# Rashba anisotropy of a parabolic interface band: why two filled spin bands give zero

A two-dimensional band with exchange splitting $\Delta$ and a weak Rashba term has a magnetic anisotropy of order $a^2$, where $a$ is the Rashba constant. With the lower spin band alone filled, this anisotropy depends on the filling. With both spin bands filled, it vanishes. The cancellation rests on one sign, and this page shows what happens when that sign is wrong.

## Model and conventions

The band stands for an interface state of Fe/MgO type whose filling can be varied. The Hamiltonian is

$$H=\frac{\hbar^2k^2}{2m}-\frac{\Delta}{2}\,\boldsymbol\sigma\cdot\mathbf u+a\,(k_y\sigma_x-k_x\sigma_y).$$

Here $\mathbf u$ is a unit vector that fixes the exchange direction, and $\theta$ is its angle from the interface normal $z$. A joint rotation of $\mathbf k$, spin and $\mathbf u$ about $z$ leaves the spectrum unchanged, so we may take $\mathbf u=(\sin\theta,0,\cos\theta)$.

The premises are:

- The temperature of the electrons is zero, and their number per area $n$ is fixed.
- $m$, $a$ and $\Delta>0$ do not depend on $\theta$.
- $2ak\ll\Delta$ for every filled $k$, and energies are kept to order $a^2$.
- The energy is the sum of the filled one-electron levels, per area.

The label $s=+1$ marks the lower band ($\boldsymbol\sigma\cdot\mathbf u=+1$ at $a=0$), and $s=-1$ marks the upper one. $E_F$ is the Fermi energy at $a=0$, measured from the bottom of the lower band. Two abbreviations keep the algebra short:

$$g=\frac{m}{2\pi\hbar^2},\qquad \kappa=\frac{ma^2}{2\hbar^2}.$$

$g$ is the density of states per area of one spin band, and $\kappa$ is an energy. The lower band holds $n_1=gE_1$ electrons per area with $E_1=E_F$. For $E_F>\Delta$ the upper band holds $n_2=gE_2$ with $E_2=E_F-\Delta$. For $E_F\le\Delta$ it is empty.

The anisotropy coefficient $C$ is defined by

$$\mathcal E(\theta)-\mathcal E(0)=C\sin^2\theta .$$

A positive $C$ favours magnetisation along the normal, and a negative $C$ favours the plane.

## Wrong attempt: both bands are lowered by mixing

**This section contains an error and ends in a wrong answer.**

**Step 1, the shift of the bands.** In a state with $\boldsymbol\sigma\cdot\mathbf u=s$, the expectation values are $\langle\sigma_x\rangle=s\sin\theta$ and $\langle\sigma_y\rangle=0$. The Rashba term therefore contributes $s\,a\,k_y\sin\theta$ in first order. Completing the square gives

$$\frac{\hbar^2k^2}{2m}+s\,a\,k_y\sin\theta=\frac{\hbar^2}{2m}\left[k_x^2+\left(k_y+\frac{s\,ma\sin\theta}{\hbar^2}\right)^2\right]-\kappa\sin^2\theta .$$

The two parabolas move in opposite directions in $k$ space, and both bottoms drop by $\kappa\sin^2\theta$. With both bands filled, this contributes $-(n_1+n_2)\kappa$ to $C$.

**Step 2, the mixing of the bands.** The Rashba term also couples the two spin states at the same $\mathbf k$. The squared matrix element is

$$|M|^2=a^2\left(k_x^2+k_y^2\cos^2\theta\right)=a^2\left(k^2-k_y^2\sin^2\theta\right).$$

"Mixing lowers the energy, and the bands are $\Delta$ apart, so each level gains"

$$\delta E_s=-\frac{a^2}{\Delta}\left(k^2-k_y^2\sin^2\theta\right)\quad\text{for } s=+1\text{ and } s=-1.\qquad\textbf{(wrong)}$$

**Step 3, the sum over filled levels.** Over a filled disc of radius $k_i$, the average of $k_y^2$ is $k_i^2/4=mE_i/(2\hbar^2)$. The part of the mixing energy that depends on $\theta$ is then $+\kappa(E_i/\Delta)\sin^2\theta$ per electron in each band. The sum is

$$C_{\text{wrong}}=-(n_1+n_2)\kappa+\frac{\kappa}{\Delta}\left(n_1E_1+n_2E_2\right).$$

Inserting $n_i=gE_i$, $E_1=E_F$ and $E_2=E_F-\Delta$ gives

$$C_{\text{wrong}}=g\kappa\left[-(2E_F-\Delta)+\frac{E_F^2+(E_F-\Delta)^2}{\Delta}\right]=\frac{2g\kappa\,(E_F-\Delta)^2}{\Delta}.\qquad\textbf{(wrong)}$$

This answer predicts a perpendicular anisotropy that starts at $E_F=\Delta$ and grows with the square of the filling above it.

## The symptom: the trace does not fit

The two eigenvalues of a $2\times2$ matrix add up to its trace. The Pauli matrices have zero trace, so at every $\mathbf k$

$$E_{+1}(\mathbf k)+E_{-1}(\mathbf k)=\operatorname{tr}H=\frac{\hbar^2k^2}{m}.$$

The right-hand side contains neither $a$ nor $\theta$. Now add the energies of the wrong attempt. The exchange energies $\mp\Delta/2$ cancel, and so do the first-order terms $\pm a k_y\sin\theta$. What remains is

$$E_{+1}+E_{-1}=\frac{\hbar^2k^2}{m}-\frac{2a^2}{\Delta}\left(k^2-k_y^2\sin^2\theta\right).\qquad\textbf{(wrong)}$$

The extra term violates the trace rule, and it depends on $\theta$. A pair of electrons that fills both spin states at the same $\mathbf k$ would thus carry an anisotropy that the Hamiltonian does not contain.

Step 1 passes this test, because its terms are the diagonal elements of $H$ and add up to the trace. The fault must lie in step 2.

The total energy for $E_F\le\Delta$ does not reveal the slip. The upper band is then empty, so its mixing energy never enters the sum. A calculation checked in that range alone can carry the wrong sign unseen.

## The faulty line

The faulty line is the formula for $\delta E_s$ in step 2. Second-order perturbation theory gives the second-order shift of a level as the squared matrix element divided by the energy of that level minus the energy of its partner:

$$\delta E_s=\frac{|M|^2}{E_s^{(0)}-E_{-s}^{(0)}}.$$

For the lower band the denominator is $-\Delta$. For the upper band it is $+\Delta$. The levels repel each other: the lower one goes down and the upper one goes up by the same amount. The correct line is

$$\delta E_s=-s\,\frac{a^2}{\Delta}\left(k^2-k_y^2\sin^2\theta\right).$$

The phrase "mixing lowers the energy" holds here for the lower of the two levels and fails for the upper one.

The closed form of the spectrum confirms the sign. The exchange and Rashba terms together form a vector that multiplies $\boldsymbol\sigma$, and the eigenvalues lie symmetrically about the kinetic energy at plus and minus its length:

$$E_s=\frac{\hbar^2k^2}{2m}-s\sqrt{\frac{\Delta^2}{4}-a\Delta k_y\sin\theta+a^2k^2}.$$

Expanding the root to order $a^2$ gives

$$\sqrt{\cdots}=\frac{\Delta}{2}-ak_y\sin\theta+\frac{a^2}{\Delta}\left(k^2-k_y^2\sin^2\theta\right).$$

The factor $-s$ multiplies the whole root, so the mixing term has opposite signs in the two bands.

## The mended derivation

**Filling the levels.** In each band, use the shifted wave vector from step 1. The levels then form a parabola around the new centre, with corrections of order $a^2$. Replacing the old wave vector by the shifted one inside the mixing term changes the energy at order $a^3$ and can be dropped.

At fixed $n$, the corrections move a number of electrons of order $a^2$ across the Fermi level, and each of them changes its energy by order $a^2$. This redistribution costs order $a^4$. To order $a^2$ we may therefore add the corrections over the discs that were filled at $a=0$.

**Lower band alone, $E_F\le\Delta$.** The shift gives $-n\kappa$, and the mixing gives $+n\kappa E_F/\Delta$. With $n=gE_F$,

$$C=-n\,\frac{ma^2}{2\hbar^2}\left(1-\frac{E_F}{\Delta}\right).$$

The shift favours the plane, and the mixing opposes it. As a function of filling, $C=-g\kappa E_F(1-E_F/\Delta)$. This is most negative at $E_F=\Delta/2$, where it equals $-g\kappa\Delta/4$, and it returns to zero at $E_F=\Delta$.

**Both bands, $E_F>\Delta$.** The mixing term of the upper band now enters with a minus sign:

$$C=-(n_1+n_2)\kappa+\frac{\kappa}{\Delta}\left(n_1E_1-n_2E_2\right).$$

Insert the densities:

$$n_1E_1-n_2E_2=g\left[E_F^2-(E_F-\Delta)^2\right]=g\Delta\,(2E_F-\Delta)=\Delta\,(n_1+n_2).$$

The mixing term equals $+(n_1+n_2)\kappa$ and cancels the shift term:

$$C=0\quad\text{at order }a^2\text{ for }E_F>\Delta .$$

**Where the cancellation comes from.** Wave vectors filled in both bands contribute no net mixing energy, as the trace rule demands. The mixing energy that survives belongs to the ring between the two Fermi circles, where the lower band alone is filled. In a parabolic band the density of states is constant, and the ring then supplies the amount needed to cancel the lowering of both band bottoms.

## A second route to the same result

The calculation can be repeated at fixed chemical potential $\mu$ with the grand potential $\Omega$, the sum of $E-\mu$ over filled levels. For a small perturbation, the leading change of $\Omega$ at fixed $\mu$ equals the leading change of $\mathcal E$ at fixed $n$.

Write each level without completing the square, as $E^{(0)}+E^{(1)}+E^{(2)}$, where the upper index counts powers of $a$. The second-order change of $\Omega$ has two parts. One is the sum of $E^{(2)}$ over the filled discs, which is the mixing energy found above. The other comes from the deformed Fermi lines:

$$\Omega_{\text{line}}=-\frac12\sum_i g\left\langle \left(E^{(1)}\right)^2\right\rangle_{\text{circle }i}.$$

On a circle of radius $k_i$ the average of $k_y^2$ is $k_i^2/2$, twice its average over the disc. Hence

$$\Omega_{\text{line}}=-\frac12\sum_i g\,a^2\sin^2\theta\,\frac{k_i^2}{2}=-\sum_i gE_i\,\kappa\sin^2\theta=-(n_1+n_2)\,\kappa\sin^2\theta .$$

This is the shift term of step 1. Both routes give the same $C$, and the sign of the mixing energy is decisive in both.

## Size of the error in the model interface state

The model uses an assumed exchange splitting $\Delta$ of 1 eV, an assumed Rashba constant $a$ of 0.1 eV Å and an assumed mass ratio $m/m_e$ of 1. The results below belong to this model and are not measured properties of an Fe/MgO interface.

These parameters give $\kappa$ = 0.656 meV. At the highest filling in the table, the expansion parameter $2ak/\Delta$ at the larger Fermi circle is 0.130.

| $E_F$ (eV) | Filled bands | $n$ (nm⁻²) | Correct $C$ (meV/nm²) | $C$ with the slip (meV/nm²) |
|---|---|---|---|---|
| 0.4 | lower | 0.835 | −0.329 | −0.329 |
| 0.8 | lower | 1.67 | −0.219 | −0.219 |
| 1.2 | both | 2.92 | 0 | 0.110 |
| 1.6 | both | 4.60 | 0 | 0.987 |

The first two rows agree because the upper band is empty. In the last two rows the whole entry in the final column is error.

The correct $C$ and the $C$ with the slip are compared here as functions of $E_F$, with $\Delta$ = 1 eV, $a$ = 0.1 eV Å and $m/m_e$ = 1 held fixed. The two curves coincide up to $E_F=\Delta$, where both reach zero. Above it the correct one stays at zero, while the wrong one rises with the square of $E_F-\Delta$.

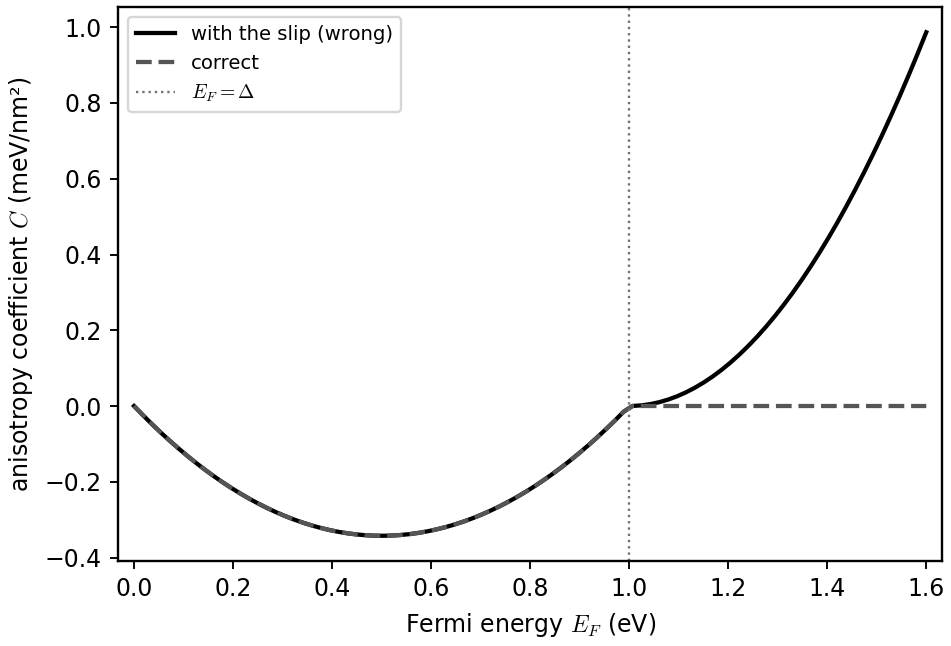

At $E_F$ = 1.6 eV the false anisotropy is 1.58 × 10⁻⁴ J/m². This is 2.88 times $g\kappa\Delta/4$, the largest magnitude that the correct coefficient reaches at any filling.

**Effect on a memory cell.** Take a uniformly magnetised circular cell with a diameter of 20 nm. The coefficient $C$ times the cell area is its contribution to the energy difference between in-plane and perpendicular magnetisation. At the highest filling, the slip adds 310 meV to this difference, or 12.0 times $k_BT$ at 300 K. The correct contribution at order $a^2$ is zero.

**Effect on the voltage response.** Let a gate change $n$ while $a$, $m$ and $\Delta$ stay fixed. With both bands filled, $n=g(2E_F-\Delta)$, so $dn=2g\,dE_F$. The wrong formula then gives

$$\frac{dC_{\text{wrong}}}{dn}=\frac{2\kappa\,(E_F-\Delta)}{\Delta},\qquad\textbf{(wrong)}$$

which is 0.787 meV per added electron at $E_F$ = 1.6 eV. The correct derivative is zero as long as both bands remain filled. A gate that changes $a$ instead also leaves the order-$a^2$ anisotropy at zero, because the coefficient of $a^2$ itself vanishes.

With the lower band alone filled, the correct response is

$$\frac{dC}{dn}=-\kappa\left(1-\frac{2E_F}{\Delta}\right).$$

It changes sign at half the splitting. In this model, a filling response at order $a^2$ therefore requires $E_F<\Delta$.

## Checks to run on your own derivation

1. **Trace.** Add the two band energies at one $\mathbf k$. Every term in $a$ must drop out.
2. **Continuity.** Let $E_F$ approach $\Delta$ from both sides. The correct $C$ tends to zero on each side. The wrong formula also passes this test, so continuity does not replace the trace check.
3. **Pair counting.** Take a wave vector filled in both bands and add its two mixing energies. The sum must be zero for every $\theta$.